# A geminal on the occupied pair and the X → B excitation energy of H₂

## Premises and statement

**The states.** Atomic units are used. The nuclei are clamped at $\pm\mathbf D$ on the $z$ axis. Their repulsion cancels in a vertical excitation energy and is dropped, which leaves the nonrelativistic Hamiltonian

$$H=\sum_{n=1}^{2}\left(-\tfrac12\nabla_n^2-\frac1{|\mathbf r_n-\mathbf D|}-\frac1{|\mathbf r_n+\mathbf D|}\right)+\frac1{r_{12}}.$$

All states are singlets, so their spatial functions are symmetric in the two electrons. X is the lowest ${}^1\Sigma_g^+$ state and B the lowest ${}^1\Sigma_u^+$ state, both taken as bound and nondegenerate. Their eigenvalues define the basis-set limit $\omega_\infty=E_B-E_X$. The inversion $\hat I$, which sends $(\mathbf r_1,\mathbf r_2)$ to $(-\mathbf r_1,-\mathbf r_2)$, commutes with $H$. Under it X is even and B is odd.

**The orbital basis.** The basis is a finite set of real orthonormal orbitals, smooth away from the nuclei, each of definite parity and finite kinetic energy. The point group maps their span into itself. One $\sigma_g$ orbital $i$ is occupied in the reference $\Phi=|ii\rangle$, and the others, $a,b,\dots$, are virtual. The symmetrised products of two orbitals span the pair space $\mathcal P$. Diagonalising $H$ in $\mathcal P$ gives $E_X^{\rm orb}$ and $E_B^{\rm orb}$ as the lowest roots of the two symmetries.

**The geminal.** With a real correlation factor $f(r_{12})$, the geminal of the occupied pair is

$$\gamma=\mathcal N\,Q_{12}\,f(r_{12})\,|ii\rangle,\qquad Q_{12}=(1-O_1)(1-O_2)(1-P_1P_2).$$

Here $O$ projects one electron on $i$, $P$ projects it on the whole orbital basis, and $\mathcal N$ normalises $\gamma$, which is assumed nonzero and of finite kinetic energy. Since $OP=PO=O$, the three factors of $Q_{12}$ commute, and

$$P_1P_2\,\gamma=0,\qquad O_1\gamma=O_2\gamma=0.\tag{1}$$

Thus $\gamma$ is orthogonal to $\mathcal P$, and neither of its electrons has a component in $i$.

**Three errors to keep apart.** Let $E_X^{\rm F12}$ be the ground-state energy obtained with the geminal, and define

$$\delta_X=E_X^{\rm orb}-E_X,\qquad \delta_B=E_B^{\rm orb}-E_B,\qquad \varepsilon_X=E_X^{\rm F12}-E_X.$$

Without the geminal the excitation energy is $\omega_{\rm orb}=E_B^{\rm orb}-E_X^{\rm orb}$, and the two basis errors are subtracted from each other:

$$\omega_{\rm orb}-\omega_\infty=\delta_B-\delta_X.\tag{2}$$

**The statement.** With the geminal,

$$\boxed{\;\omega_{\rm F12}=E_B^{\rm orb}-E_X^{\rm F12},\qquad \omega_{\rm F12}-\omega_\infty=\delta_B-\varepsilon_X\;}\tag{3}$$

The excitation energy exceeds the limit by the whole basis error of B less the error that remains in X. The excess equals $\delta_B$ when $\varepsilon_X=0$.

## First derivation: the variational principle

**Both states are offered the geminal.** Take the trial space $\mathcal W$ spanned by $\mathcal P$ and $\gamma$, and vary all linear coefficients. By the Rayleigh–Ritz theorem the stationary energies are the eigenvalues of the matrix of $H$ in an orthonormal basis of $\mathcal W$. The lowest root of each symmetry is an upper bound to the lowest eigenvalue of $H$ of that symmetry. On this route $\omega_{\rm F12}$ is defined as the lowest $\Sigma_u^+$ root minus the lowest $\Sigma_g^+$ root.

**Why the geminal is totally symmetric.** An operation of the point group moves both electrons rigidly, so it leaves $r_{12}$ and $f(r_{12})$ unchanged. It leaves $|ii\rangle$ unchanged because $i$ is a $\sigma_g$ orbital. It is unitary and maps the ranges of $O$ and $P$ into themselves, so it commutes with both projectors and hence with $Q_{12}$. Therefore $\gamma$ has the symmetry $\Sigma_g^+$ whatever the form of $f$, and in particular $\hat I\gamma=\gamma$.

**Why it does not couple to an odd function.** Split $\mathcal P$ into its even part $\mathcal P_g$ and its odd part $\mathcal P_u$. For any $u$ in $\mathcal P_u$,

$$\langle u|H|\gamma\rangle=\langle\hat Iu|H|\hat I\gamma\rangle=-\langle u|H|\gamma\rangle=0.$$

By (1), orthonormal bases of $\mathcal P_g$ and $\mathcal P_u$ together with $\gamma$ form an orthonormal basis of $\mathcal W$. In the order $\mathcal P_g,\gamma,\mathcal P_u$ the Hamiltonian matrix is

$$\mathbf H_{\mathcal W}=\begin{pmatrix}\mathbf H_g&\mathbf v&0\\ \mathbf v^{\mathsf T}&w&0\\ 0&0&\mathbf H_u\end{pmatrix}.$$

The blocks $\mathbf H_g$ and $\mathbf H_u$ are those of the calculation without a geminal. The column $\mathbf v$ holds the couplings of $\gamma$ to the even pair functions, and $w=\langle\gamma|H|\gamma\rangle$.

**The secular determinant factorises.** For $E$ not an eigenvalue of $\mathbf H_g$, elimination of the first block gives

$$\det(\mathbf H_{\mathcal W}-E)=\det(\mathbf H_u-E)\,\det(\mathbf H_g-E)\left[w-E-\mathbf v^{\mathsf T}(\mathbf H_g-E)^{-1}\mathbf v\right].\tag{4}$$

The odd roots are the zeros of the first factor, which contains neither $\mathbf v$ nor $w$. The B root is therefore $E_B^{\rm orb}$, and its eigenvector has no component along $\gamma$. Further geminals on $|ii\rangle$ with other correlation factors are even too, so they enlarge the even block and leave this root where it is.

**The ground state does move.** Let $\Psi_X^{\rm orb}$ be the normalised ground state in $\mathcal P$, and put $v_0=\langle\Psi_X^{\rm orb}|H|\gamma\rangle$. In the plane spanned by $\Psi_X^{\rm orb}$ and $\gamma$ the roots obey

$$(E_X^{\rm orb}-E)(w-E)=v_0^2.$$

This plane lies in $\mathcal W$, so its lower root is an upper bound to $E_X^{\rm F12}$. The gain $\Delta=E_X^{\rm orb}-E_X^{\rm F12}$ thus satisfies

$$\Delta\ \ge\ \sqrt{\tfrac14\left(w-E_X^{\rm orb}\right)^2+v_0^2}-\tfrac12\left(w-E_X^{\rm orb}\right)\ \ge\ 0.\tag{5}$$

The gain is strictly positive if $v_0\ne0$. The Ritz bound $E_X^{\rm F12}\ge E_X$ limits it from above, so $0\le\varepsilon_X\le\delta_X$, with $\Delta=\delta_X-\varepsilon_X$.

**The subtraction.** The difference of the two roots is

$$\omega_{\rm F12}=E_B^{\rm orb}-E_X^{\rm F12}=(E_B+\delta_B)-(E_X+\varepsilon_X)=\omega_\infty+\delta_B-\varepsilon_X,$$

which is (3). Equivalently $\omega_{\rm F12}=\omega_{\rm orb}+\Delta$: all that the ground state gains is added to the excitation energy. The bounds on $\varepsilon_X$ give

$$\delta_B-\delta_X\ \le\ \omega_{\rm F12}-\omega_\infty\ \le\ \delta_B.\tag{6}$$

## Second derivation: coupled-cluster response

**No excited-state energy is defined in advance.** On this route $\omega_{\rm F12}$ is a frequency of small oscillations about the coupled-cluster ground state. That state contains the geminal, so it has to be shown that the oscillation does not inherit it.

**The excitation operators.** Let $c^\dagger_{\alpha\sigma}$ and $c_{\alpha\sigma}$ create and annihilate an electron of spin $\sigma$ in orbital $\alpha$. The labels $\alpha,\beta$ run over a complete orthonormal set orthogonal to $i$, which includes the virtual orbitals. Singlet single and double excitations are made by

$$\tau_a=\frac1{\sqrt2}\sum_\sigma c^\dagger_{a\sigma}c_{i\sigma},\qquad \tau_C=\sum_{\alpha\beta}C_{\alpha\beta}\,c^\dagger_{\alpha\uparrow}c^\dagger_{\beta\downarrow}c_{i\downarrow}c_{i\uparrow},$$

where $C$ is the symmetric, normalised coefficient matrix of a pair function. For an orbital double this function is a symmetrised product of two virtual orbitals. By (1), $\gamma$ contains no $i$ and so has such a matrix as well; its operator is called $G$. The states $|\mu\rangle=\tau_\mu\Phi$, comprising singles, orbital doubles and $\gamma$, are orthonormal. The operator $G$ is even, since $f$, $Q_{12}$ and $|ii\rangle$ are each unchanged by inversion.

**Why $R_1$ times the geminal vanishes.** Every $\tau_\mu$ consists of an even number of factors, which annihilate in $i$ and create outside $i$. All the $\tau_\mu$ therefore commute. The orbital $i$ holds two spin orbitals, so a product with three or more annihilators repeats one of them and is zero. For any combination of singles $R_1=\sum_a r_a\tau_a$,

$$R_1G=0,\qquad R_1\tau_C=0,\qquad \tau_C\tau_{C'}=0.\tag{7}$$

The first of these does not follow from parity. The function $(z_1+z_2)\gamma$, for example, is odd and nonzero. Forming it moves an electron from one orbital outside $i$ to another orbital, and $R_1$ has no such term.

**The ground state.** Write $T=\sum_\mu t_\mu\tau_\mu=T_1+T_2+t_\gamma G$, with singles $T_1$ and orbital doubles $T_2$, and let $\bar H=e^{-T}He^{T}$. By (7) the exponential series ends at $\tfrac12T_1^2$. The amplitude equations and the energy are

$$\Omega_\mu\equiv\langle\mu|\bar H|\Phi\rangle=0,\qquad E_X^{\rm F12}=\langle\Phi|\bar H|\Phi\rangle=\langle\Phi|H\left(1+T_1+\tfrac12T_1^2+T_2+t_\gamma G\right)|\Phi\rangle.\tag{8}$$

We take a solution that describes X and has a totally symmetric $T$.

**Where the eigenvalue problem comes from.** Let the amplitudes depend on the time $s$, and insert $e^T\Phi$, multiplied by a time-dependent scalar, into the Schrödinger equation. Multiplication by $e^{-T}$ and projection on $\langle\mu|$ remove the scalar and give $\mathrm i\,dt_\mu/ds=\Omega_\mu$. Displace the amplitudes from the solution of (8) by $r_\mu e^{-\mathrm i\omega s}$ and keep the terms linear in $r_\mu$. Because the $\tau_\nu$ commute with $T$,

$$\sum_\nu A_{\mu\nu}r_\nu=\omega\,r_\mu,\qquad A_{\mu\nu}=\frac{\partial\Omega_\mu}{\partial t_\nu}=\langle\mu|[\bar H,\tau_\nu]|\Phi\rangle.\tag{9}$$

Since $\bar H$ is even, the Jacobian $A$ has no elements between excitations of opposite parity.

**The two ways in for the geminal are both closed.** The odd excitations are the singles to an odd virtual orbital and the doubles to one even and one odd virtual orbital. Their states span the odd part $\mathcal P_u$ of the orbital pair space. An odd mode $R=\sum_\nu r_\nu\tau_\nu=R_1+R_2$ has no term in $G$, because $G$ is even. The change that it makes in the wave function is, by (7),

$$R\,e^T\Phi=(R_1+R_2+R_1T_1)\Phi.$$

The term $t_\gamma R_1G\Phi$ has dropped out, and the whole change lies in $\mathcal P_u$. To find its frequency we evaluate the two terms of the commutator in (9) for odd $\mu$ and $\nu$.

**The term that supplies the ground-state energy.** In $\langle\mu|\tau_\nu\bar H|\Phi\rangle$ let $\tau_\nu$ act to the left. If $\mu$ and $\nu$ are both singles or both doubles, $\langle\mu|\tau_\nu=\delta_{\mu\nu}\langle\Phi|$. If $\mu$ is a single and $\nu$ a double, the result is zero. If $\mu$ is a double and $\nu$ a single, the result is a multiple of the bra of an orbital single, and its contribution vanishes by the singles equations in (8). Hence

$$\langle\mu|\tau_\nu\bar H|\Phi\rangle=\delta_{\mu\nu}\,E_X^{\rm F12}.\tag{10}$$

**The term that supplies the excited-state energy.** The other term is $\langle\mu|e^{-T}He^T|\nu\rangle$. Acting on an odd single, $T_2$ and $G$ give zero by (7), and $T_1$ gives odd orbital doubles. Acting on an odd double, all of $T$ gives zero. So $T$ maps $\mathcal P_u$ into itself, and there it has the matrix

$$N_{\mu\nu}=\langle\mu|T_1|\nu\rangle,\qquad \mathbf N^2=0.$$

The bra needs its own argument. The adjoints of $T_2$ and $G$ turn any two-electron state into a multiple of $\Phi$, and $T_1^\dagger$ does the same to a single. For an odd state these multiples vanish, because $T$ and $\Phi$ are even. What remains is $T_1^\dagger$ acting on an odd double, which gives odd orbital singles. Thus $T^\dagger$ also maps $\mathcal P_u$ into itself, and $T$ commutes with the projector on $\mathcal P_u$. With $\mathbf H_u$ the matrix of $H$ in that space,

$$\langle\mu|e^{-T}He^T|\nu\rangle=\left[(1-\mathbf N)\,\mathbf H_u\,(1+\mathbf N)\right]_{\mu\nu}.\tag{11}$$

**The spectrum.** Since $\mathbf N^2=0$, the matrix $1-\mathbf N$ is the inverse of $1+\mathbf N$. Subtracting (10) from (11) gives the odd block of the Jacobian:

$$\mathbf A_u=(1+\mathbf N)^{-1}\left(\mathbf H_u-E_X^{\rm F12}\right)(1+\mathbf N).\tag{12}$$

A similarity transformation preserves eigenvalues, and this one preserves the symmetry species too, since $T_1$ is totally symmetric. The lowest $\Sigma_u^+$ frequency is therefore $\omega_{\rm F12}=E_B^{\rm orb}-E_X^{\rm F12}$. Subtracting $\omega_\infty=E_B-E_X$ leaves $\delta_B-\varepsilon_X$, which is (3). By (12), the geminal reaches the odd frequencies through the single number $E_X^{\rm F12}$.

## What each route assumes

**Common to both.** There are two electrons, the reference is a doubly occupied totally symmetric orbital, and the orbital basis respects the point group. The geminal is built on that occupied pair with a factor that depends on $r_{12}$ alone. All orbital pair functions are included, and all matrix elements are evaluated without further approximation. The excited state is not totally symmetric. For an excited $\Sigma_g^+$ state the arguments do not apply, since $\gamma$ belongs to its own block.

**The variational route.** This route assumes that all coefficients, that of $\gamma$ included, are optimised separately for each state. It uses the symmetry of $\gamma$ and the Ritz theorem. It does not use $O_1\gamma=O_2\gamma=0$, so it holds equally with $Q_{12}$ replaced by $1-P_1P_2$. Because its energies are upper bounds, it yields the inequalities (5) and (6) in addition to (3).

**The response route.** This route assumes the exponential form, a totally symmetric solution for $T$, and the Jacobian (9) with no term omitted. It uses $O_1\gamma=O_2\gamma=0$ to write $G$ as a double excitation. It uses the electron number in (7): with a second occupied orbital, a single excitation out of it would not annihilate $G$.

Of the amplitude equations, step (10) needed those of the singles and no others. Equation (12) therefore still holds if $t_\gamma$ is fixed at a prescribed value and its equation dropped, provided that $E_X^{\rm F12}$ means the projected energy in (8). No upper-bound property enters, so this route by itself fixes the sign of neither $\varepsilon_X$ nor $\Delta$.

**When the two ground-state energies are the same.** With $t_\gamma$ optimised, (8) says that $e^{-T}(H-E_X^{\rm F12})e^T\Phi$ is orthogonal to $\mathcal W$, and $e^T\Phi$ lies in $\mathcal W$. If $T^\dagger$ maps $\mathcal W$ into itself, the factor $e^{-T}$ can be removed, and what is left is the Ritz equation.

The one term that can leave $\mathcal W$ is $T_1^\dagger\gamma$. The projector $Q_{12}$ allows one electron in a virtual orbital and the other outside the basis, and $T_1^\dagger$ returns the first of them to $i$. If $T_1=0$, or if both electrons of $\gamma$ lie outside the basis, this term vanishes and the coupled-cluster energy is a Ritz root. Otherwise the two values of $E_X^{\rm F12}$ need not agree, and (3) holds on each route with that route's own $\varepsilon_X$.

## Consequences

**B has a cusp to be described.** At a point $\mathbf r_1=\mathbf r_2=\mathbf r$ away from the nuclei, Kato's condition for a singlet eigenfunction reads

$$\left.\frac{\partial\bar\Psi}{\partial r_{12}}\right|_{r_{12}=0}=\tfrac12\Psi(\mathbf r,\mathbf r),$$

where the bar is an average over the directions of $\mathbf r_1-\mathbf r_2$ at fixed midpoint. For a finite sum of products of smooth orbitals the left side is zero, because the linear Taylor term averages out. If $\Psi_B(\mathbf r,\mathbf r)$ is nonzero at some such point, $\Psi_B$ is not in $\mathcal P$, and $\delta_B>0$.

Odd parity does not force $\Psi_B(\mathbf r,\mathbf r)$ to vanish. Let $\chi_+$ and $\chi_-$ be normalised real $s$ functions on the two nuclei, images of each other, with overlap $S$. Their normalised sum $\sigma_g$ and difference $\sigma_u$ give

$$\frac{\sigma_g(1)\sigma_u(2)+\sigma_u(1)\sigma_g(2)}{\sqrt2}=\frac{\chi_+(1)\chi_+(2)-\chi_-(1)\chi_-(2)}{\sqrt{2(1-S^2)}}.$$

In this ${}^1\Sigma_u^+$ configuration each term has both electrons on the same atom, and the value at coalescence is nonzero wherever $\chi_+^2\ne\chi_-^2$.

**When a better ground state gives a worse excitation energy.** From (2) and (3),

$$(\omega_{\rm F12}-\omega_\infty)^2-(\omega_{\rm orb}-\omega_\infty)^2=(\delta_X-\varepsilon_X)(2\delta_B-\delta_X-\varepsilon_X).$$

For a positive gain $\Delta=\delta_X-\varepsilon_X$, the geminal therefore increases the magnitude of the error if and only if

$$\delta_B>\tfrac12(\delta_X+\varepsilon_X).\tag{13}$$

**What gives B a geminal.** Add to $\mathcal W$ the function $Q_{12}f(r_{12})(|ia\rangle+|ai\rangle)$, with $a$ a virtual $\sigma_u$ orbital. It has the symmetry $\Sigma_u^+$ and borders $\mathbf H_u$ as $\gamma$ borders $\mathbf H_g$. The argument of (5) then lowers the error of B to a value $\varepsilon_B$ with $0\le\varepsilon_B\le\delta_B$. The error of the excitation energy becomes $\varepsilon_B-\varepsilon_X$, a difference of two residual errors.

## The three errors in a model

**The model.** Equation (3) rests on the symmetry of $H$ and not on the form of its potential. It therefore holds for two electrons that move on a sphere and repel each other by $1/r_{12}$, with $r_{12}$ the chord. The assumed radius is $\rho$ = 1 bohr, and the numbers below belong to this model, not to H₂.

The orbitals are the real spherical harmonics with $l\le L$, and $i$ is the constant one. X is the lowest ${}^1S$ state. B is the $z$ component of the lowest odd ${}^1P$ state, which transforms as $\Sigma_u^+$. No single excitation is invariant under all rotations, so $T_1=0$ and the two routes agree.

**Reduction to one variable.** Let $\zeta_n$ be the cosine of the polar angle of electron $n$, and $x$ the cosine of the angle between the electrons. Write the states as $(\zeta_1+\zeta_2)^kF(x)$, with $k=0$ for X and $k=1$ for B. On the unit sphere $\nabla_1^2\zeta_1=-2\zeta_1$, $\nabla_1^2F=(1-x^2)F''-2xF'$ and $\nabla_1\zeta_1\cdot\nabla_1x=\zeta_2-x\zeta_1$, and likewise for electron 2. The product rule turns the kinetic energy into

$$K_kF=-\frac1{\rho^2}\left[(1-x^2)F''+\big(k-(2+k)x\big)F'-kF\right].$$

Averaging over rigid rotations gives the weight $(1+x)^k$. The polynomial eigenfunctions of degree $l$ have the eigenvalues $l(l+1)/\rho^2$ for $k=0$ and $(l+1)^2/\rho^2$ for $k=1$. They are the orbital pairs $(l,l)$ and $(l,l+1)$, so the orbital basis supplies the polynomials $F$ of degree up to $L-k$.

**The matrices.** Put $y=r_{12}/2\rho$, so that $x=1-2y^2$, and define $J_k(m)=\int_0^1y^m(1-y^2)^k\,dy$. After an integration by parts, the overlap and Hamiltonian elements between $y^p$ and $y^q$ are, up to a common factor,

$$S_{pq}=J_k(p+q+1),\qquad H_{pq}=\frac{pq}{4\rho^2}J_{k+1}(p+q-1)+\frac{k}{\rho^2}S_{pq}+\frac1{2\rho}J_k(p+q).$$

The first term of $H_{pq}$ is zero when $pq=0$. The orbital basis corresponds to the even powers $0,2,\dots,2(L-k)$. We take $f=r_{12}$, which is a sum of $(l,l)$ pairs. The projector $Q_{12}$ removes those with $l\le L$, so adding $\gamma$ amounts to adding the power $y^1$ for $k=0$.

The roots obtained with all powers from 0 to 5 serve as the limits. Omitting the fifth power changes them by less than one part in $10^8$. They give $\omega_\infty$ = 34.87 eV and the following errors, in eV.

| $L$ | $\delta_X$ | $\delta_B$ | $\omega_{\rm orb}-\omega_\infty$ | $\omega_{\rm F12}-\omega_\infty$ |
|---|---|---|---|---|
| 1 | 0.423 | 5.420 | 4.997 | 5.420 |
| 2 | 0.163 | 0.812 | 0.650 | 0.812 |
| 3 | 0.086 | 0.345 | 0.259 | 0.345 |
| 4 | 0.053 | 0.193 | 0.140 | 0.193 |

**Reading the table.** The residual $\varepsilon_X$ is 0.0084 meV at $L=1$, and it cannot grow with $L$ because the trial spaces are nested. The last column accordingly matches $\delta_B$ to better than one part in a thousand. In each row $\delta_B>\delta_X$, so (13) is met: the geminal improves the ground state and worsens the excitation energy.

The geminal on the pair $|ia\rangle+|ai\rangle$, with $a$ proportional to $\zeta$, adds the power $y^1$ for $k=1$ as well. The error of the excitation energy is then 1.0 meV at $L=1$, and for each of the four bases its magnitude is below a hundredth of $\delta_B$.

The radius $\rho$ runs from 0.1 to 10 bohr on the logarithmic axis of the figure, which shows the errors for the fixed basis $L=2$; the vertical line marks the radius of the table, 1 bohr. Over this range the curve of $\omega_{\rm F12}-\omega_\infty$ lies on that of $\delta_B$, and above $\omega_{\rm orb}-\omega_\infty$ by nearly the whole of $\delta_X$, which no longer cancels part of the error of B. With a geminal for each state, the remaining error $\varepsilon_B-\varepsilon_X$ stays close to zero on this scale.

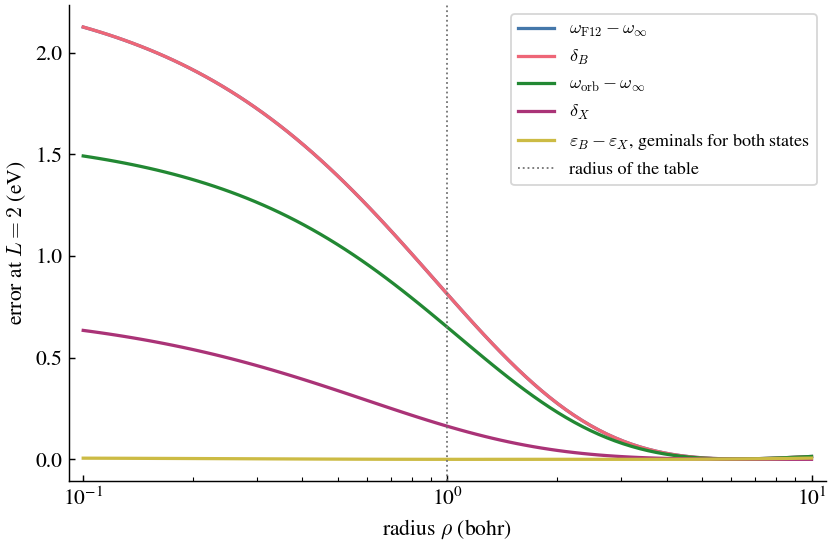

